Appendix A. Biexponential decay and the dilution factor in the intermediate case

A.1 Premises

An isolated molecule has one bright state |s⟩ of energy ε_s, coupled to a ladder of dark states |l⟩ with energies ε_l = l/ρ. Here l runs over all integers and ρ is the level density. The states are orthonormal. The off-diagonal elements of the Hamiltonian H are ⟨s|H|l⟩ = ⟨l|H|s⟩ = v, real and, until Section A.6, the same for all l. Sums over l are limits of symmetric sums from −L to L.

Population leaves the bright state at the rate γ_s and each dark state at the rate γ_d < γ_s, into independent channels. With Δ = γ_s − γ_d, the evolution is generated by

H_eff = H − (iħ/2)(γ_d + Δ|s⟩⟨s|).  (A1)

A short pulse prepares |s⟩ at t = 0, and the dark states do not contribute to the detected fluorescence. The signal, normalised to its initial value, is then P(t) = |A(t)|², where A(t) is the amplitude of |s⟩. We define an energy Γ, a pure number N and a time T by

Γ = 2πv²ρ,  N = πΓρ = 2π²v²ρ²,  T = 2πħρ.  (A2)

The intermediate case is defined by the three conditions

N ≫ 1,  ħΔ ≪ Γ,  γ_d T ≪ 1.  (A3)

A.2 The prompt decay

Let b_l be the amplitude of |l⟩ and ω_l = (ε_l − ε_s)/ħ. After removal of the common phase exp(−iε_s t/ħ), which leaves P unchanged, the Schrödinger equation reads

dA/dt = −(γ_s/2)A − (iv/ħ) Σ_l b_l,
db_l/dt = −(iω_l + γ_d/2)b_l − (iv/ħ)A.

Integrating the second equation with b_l(0) = 0 and inserting the result in the first gives

dA/dt = −(γ_s/2)A − (v²/ħ²) ∫₀ᵗ K(τ) exp(−γ_d τ/2) A(t − τ) dτ,  (A4)

with K(τ) = Σ_l exp(−iω_l τ). By the Poisson summation formula,

K(τ) = T exp(iε_s τ/ħ) Σ_m δ(τ − mT),

where m runs over the integers. For t < T the peaks with m ≠ 0 lie outside the range of integration. The peak at τ = 0 is the limit of even functions and lies at the end of the range, so it counts with half its weight. The last term of (A4) becomes −(v²T/2ħ²)A = −(Γ/2ħ)A, and

P(t) = exp(−k_fast t),  k_fast = γ_s + 2πv²ρ/ħ  (0 ≤ t < T).  (A5)

The part Γ/ħ of this rate transfers population to the dark states. Since ΓT/ħ = 2N, the signal has fallen below exp(−2N) at t = T. From then on the peaks with m ≥ 1 return amplitude to |s⟩. The mean level of these recurrences follows from the eigenstates of H.

A.3 Eigenstates and their envelope

Write an eigenstate of energy E_n as |n⟩ = c_n|s⟩ + Σ_l d_nl|l⟩, with real coefficients. Projection of the eigenvalue equation on |l⟩ gives d_nl = vc_n/(E_n − ε_l). Projection on |s⟩, with θ_n = πρE_n and the expansion cot θ = Σ_l 1/(θ − lπ), then gives

E_n − ε_s = Σ_l v²/(E_n − ε_l) = (Γ/2) cot θ_n.  (A6)

Between neighbouring dark levels the right side falls monotonically from +∞ to −∞, so each interval holds one root, with θ_n = nπ + arccot[2(E_n − ε_s)/Γ]. The slope of arccot lies between −1 and 0. Neighbouring roots are therefore separated by at most 1/ρ and at least 1/[ρ(1 + 2/N)].

The bright weight w_n = c_n² follows from normalisation. Using Σ_l 1/(θ − lπ)² = 1 + cot²θ and then (A6),

w_n = 1/[1 + Σ_l v²/(E_n − ε_l)²] = 1/[1 + N/2 + 2N(E_n − ε_s)²/Γ²].  (A7)

For N ≫ 1 we drop the 1 beside N/2. The weights then lie on a Lorentzian of full width Γ at half maximum:

w(E) = (2/N)/[1 + 4(E − ε_s)²/Γ²].  (A8)

A.4 The dilution factor

Without damping, A(t) = Σ_n w_n exp(−iE_n t/ħ). The levels are nondegenerate, so the cross terms of |A|² vanish in a long-time average. What remains is the plateau Σ_n w_n² = Σ_n |c_n|⁴, which we call the dilution factor.

The width Γ spans N/π level spacings. To leading order in 1/N, a sum over n may thus be replaced by ρ∫dE. The substitution E − ε_s = (Γ/2) tan φ gives w = (2/N) cos²φ and ρ dE = (N/2π) dφ/cos²φ, so that

Σ_n f(w_n) = (N/2π) ∫ f((2/N) cos²φ) dφ/cos²φ.  (A9)

All integrals over φ run from −π/2 to π/2. The integrals of 1, cos²φ and cos⁴φ are π, π/2 and 3π/8, whence

Σ_n w_n = 1,  Σ_n w_n² = 1/N,  Σ_n w_n³ = 3/(2N²).  (A10)

The dilution factor is 1/N. Equal sharing of the bright state among N eigenstates would give the same value, so N = πΓρ is the effective number of eigenstates.

A.5 The slow decay

In the eigenbasis of H, the damping term of (A1) has the off-diagonal elements −(iħΔ/2)c_n c_m. Because w_n < 2/N, their magnitude is below ħΔ/N. The ratio of this bound to the spacing 1/ρ is ħΔ/(πΓ), which is small by (A3). First-order perturbation theory therefore applies, and the diagonal elements give the decay rates

γ_n = γ_d + Δw_n.  (A11)

The signal becomes

P(t) = Σ_n w_n² exp(−γ_n t) + 2 Σ_(n<m) w_n w_m cos[(E_n − E_m)t/ħ] exp[−(γ_n + γ_m)t/2].  (A12)

By the spacing bound of Section A.3, the beat periods are at most T(1 + 2/N). Also γ_n T < γ_d T + 4ħΔ/Γ ≪ 1. For t ≫ T we can thus average over a smooth time window that is long compared with T and short compared with every 1/γ_n. This removes the beats and leaves the first sum, denoted P_av. With κ = Δ/N, (A9) gives

P_av(t) = (2/πN) exp(−γ_d t) ∫ cos²φ exp(−2κt cos²φ) dφ.

Insert 2cos²φ = 1 + cos ψ, with ψ = 2φ. The modified Bessel functions I_k obey ∫ cos(kψ) exp(−x cos ψ) dψ = 2π(−1)ᵏ I_k(x), the integral running from −π to π. Hence

P_av(t) = (1/N) exp[−(γ_d + κ)t] [I₀(κt) − I₁(κt)].  (A13)

Since I₀(x) − I₁(x) = 1 − x/2 + …, this function starts from 1/N with the logarithmic decay rate γ_d + 3κ/2. The mean rate of the prepared populations is smaller: Σ_n w_n γ_n = γ_d + κ. The two differ because the fluorescence weights each eigenstate by w_n², once for preparation and once for emission, and so favours the states that decay faster.

We define the slow rate k_slow as that of the exponential with the same height and area as (A13). For a, b > 0,

(1/π) ∫ cos²φ dφ/(a + b cos²φ) = (1/b)[1 − √(a/(a + b))],  (A14)

which follows from ∫ dφ/(a + b cos²φ) = π/√(a(a + b)). Integrating P_av over time under the φ integral, and taking a = γ_d and b = 2κ, gives the area

1/(N k_slow) = [1 − √(γ_d/(γ_d + 2κ))]/(Nκ).

Solving for the rate,

k_slow = κ + γ_d/2 + (1/2)√(γ_d(γ_d + 2κ)).  (A15)

The square root lies between γ_d and γ_d + κ, so that

γ_d + (γ_s − γ_d)/N ≤ k_slow ≤ γ_d + 3(γ_s − γ_d)/(2N).

The lower bound is reached as γ_d → 0, where k_slow = γ_s/N. The upper bound is approached for γ_d ≫ κ. Under the premises (A1) to (A3), the two components combine into the biexponential form

P(t) ≈ exp(−k_fast t) + (1/N) exp(−k_slow t).  (A16)

The first term is the signal for t < T. The second represents, by height and area, the window-averaged recurrences at t ≫ T. The same factor 1/N that sets the height of the plateau dilutes the excess decay rate of the bright state.

A.6 Fluctuating couplings and amplitudes

Keep the regular ladder, but let the couplings be v_l = v g_l, where the g_l are independent, identically distributed real numbers with ⟨g_l²⟩ = 1. Definitions (A2) are retained. The first equalities of (A6) and (A7) hold with v_l² inside the sums, so that

w_n = 1/[1 + Nσ(θ_n)/2],  σ(θ) = Σ_l g_l²/(θ − lπ)².

Differentiating the eigenvalue condition gives dE_n/dε_s = w_n.

Now average the plateau over the couplings and over a uniform position of ε_s within one spacing. A shift by n spacings leaves the statistics unchanged and maps root n onto the root between 0 and 1/ρ. The sum over all roots, with ε_s in one spacing, thus becomes the contribution of this one root, with ε_s running over the whole real axis. The root then crosses its interval once, and w dε_s = dE. Therefore, for any N,

⟨Σ_n w_n²⟩ = (1/π) ∫ ⟨1/[1 + Nσ(θ)/2]⟩ dθ,  (A17)

with θ running from 0 to π.

For equal couplings σ = 1/sin²θ, and (A14) with a = N/2 and b = 1 gives

⟨Σ_n w_n²⟩ = 1 − √(N/(N + 2)) = 1/N − 3/(2N²) + …  (A18)

This confirms (A10) and supplies its first correction.

For Gaussian g_l of zero mean, write

1/(1 + Nσ/2) = (2/N) ∫₀^∞ y exp(−y²/N − y²σ/2) dy.

The average over the g_l factorises into Gaussian integrals, and the product formula of the sine evaluates the result:

⟨exp(−y²σ/2)⟩ = Π_l [1 + y²/(θ − lπ)²]^(−1/2) = sin θ/√(sin²θ + sinh²y).

With cos θ as the integration variable, the mean of this over θ is (2/π) arcsin(1/cosh y) = (4/π) arctan(exp(−y)). Thus

⟨Σ_n w_n²⟩ = (8/πN) ∫₀^∞ y exp(−y²/N) arctan(exp(−y)) dy.  (A19)

As N → ∞ the integral, taken term by term in the series of the arctangent, tends to 1 − 1/3³ + 1/5³ − … = π³/32. Gaussian couplings to a regular ladder therefore raise the plateau to π²/(4N) for N ≫ 1.

A different premise places the Gaussian statistics on the eigenstates. Let the levels E_n be nondegenerate with density ρ, and let the c_n be independent real Gaussian variables with zero mean and the variance w(E_n) of (A8). Then ⟨c_n⁴⟩ = 3w(E_n)². By (A10), Σ_n c_n² has mean 1 and variance 2/N, so this premise is consistent with normalisation for N ≫ 1. It gives

⟨Σ_n c_n⁴⟩ = 3/N.  (A20)

Real Gaussian eigenstate amplitudes thus triple the plateau, and the effective number of eigenstates falls to N/3.

The passage from equal couplings to Gaussian statistics changes the prefactor of the plateau but keeps its 1/N fall at large N, as the logarithmic plot of (A18), (A19) and (A20) against N shows. The finite-N results (A18) and (A19) approach their limits 1/N and π²/(4N) from below, more slowly for Gaussian couplings, while the line 3/N, derived only for N ≫ 1, lies above both. The vertical line marks N = 79.0, the value for the model of Section A.7.

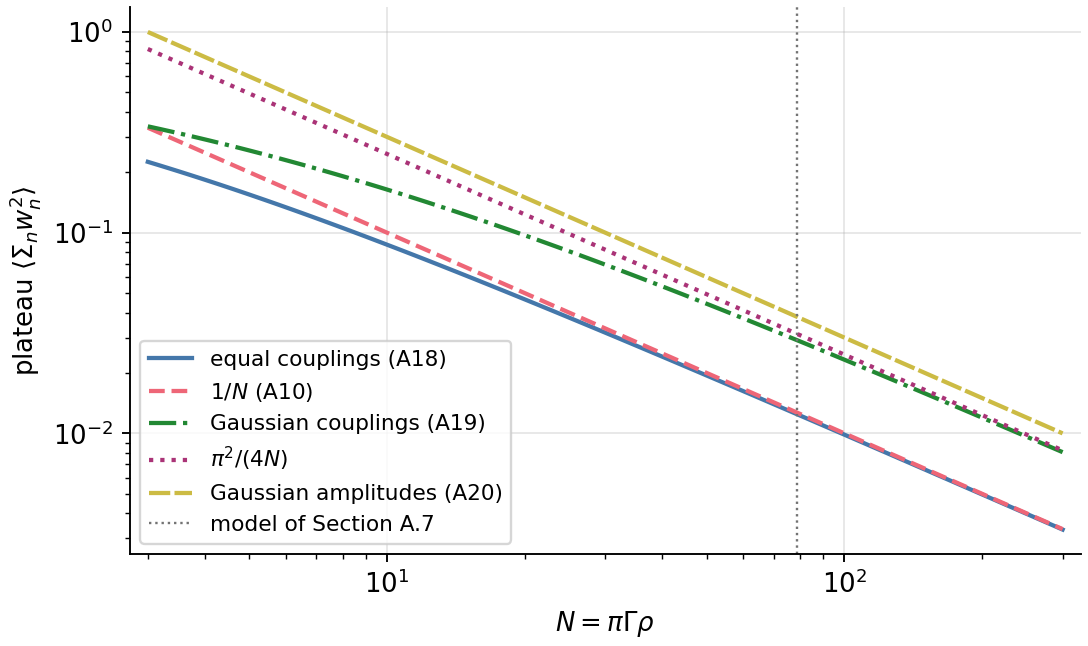

A.7 Numerical illustration

Consider a model of one rovibronic level of the S₁ state of pyrimidine, coupled to a ladder of triplet levels. Its four parameters are assumed: v/hc = 0.01 cm⁻¹, a density of 200 levels per cm⁻¹, 1/γ_s = 10 ns and 1/γ_d = 1000 ns. The results are those of the model, not measured properties of the molecule.

Equations (A2) give Γ/hc = 0.126 cm⁻¹, N = 79.0 and T = 6.67 ns. With ħΔ/Γ = 0.0042 and γ_d T = 0.0067, the conditions (A3) are met.

The prompt component has the lifetime 1/k_fast = 42.1 ps. For equal couplings the plateau is 1/N = 0.0127, or 0.0124 from the finite-N form (A18). Gaussian couplings give 0.0291 by (A19), compared with the large-N value π²/(4N) = 0.0312. Gaussian eigenstate amplitudes give 3/N = 0.0380.

For equal couplings the diluted rate is κ = 1.25 × 10⁶ s⁻¹, and (A15) gives k_slow = 2.69 × 10⁶ s⁻¹, between the bounds 2.25 × 10⁶ s⁻¹ and 2.88 × 10⁶ s⁻¹. The slow lifetime is 372 ns, which is 37.2 times that of the uncoupled bright state. Although the slow component starts at 1.27 percent of the initial signal, its area exceeds that of the prompt component by the factor k_fast/(N k_slow) = 112.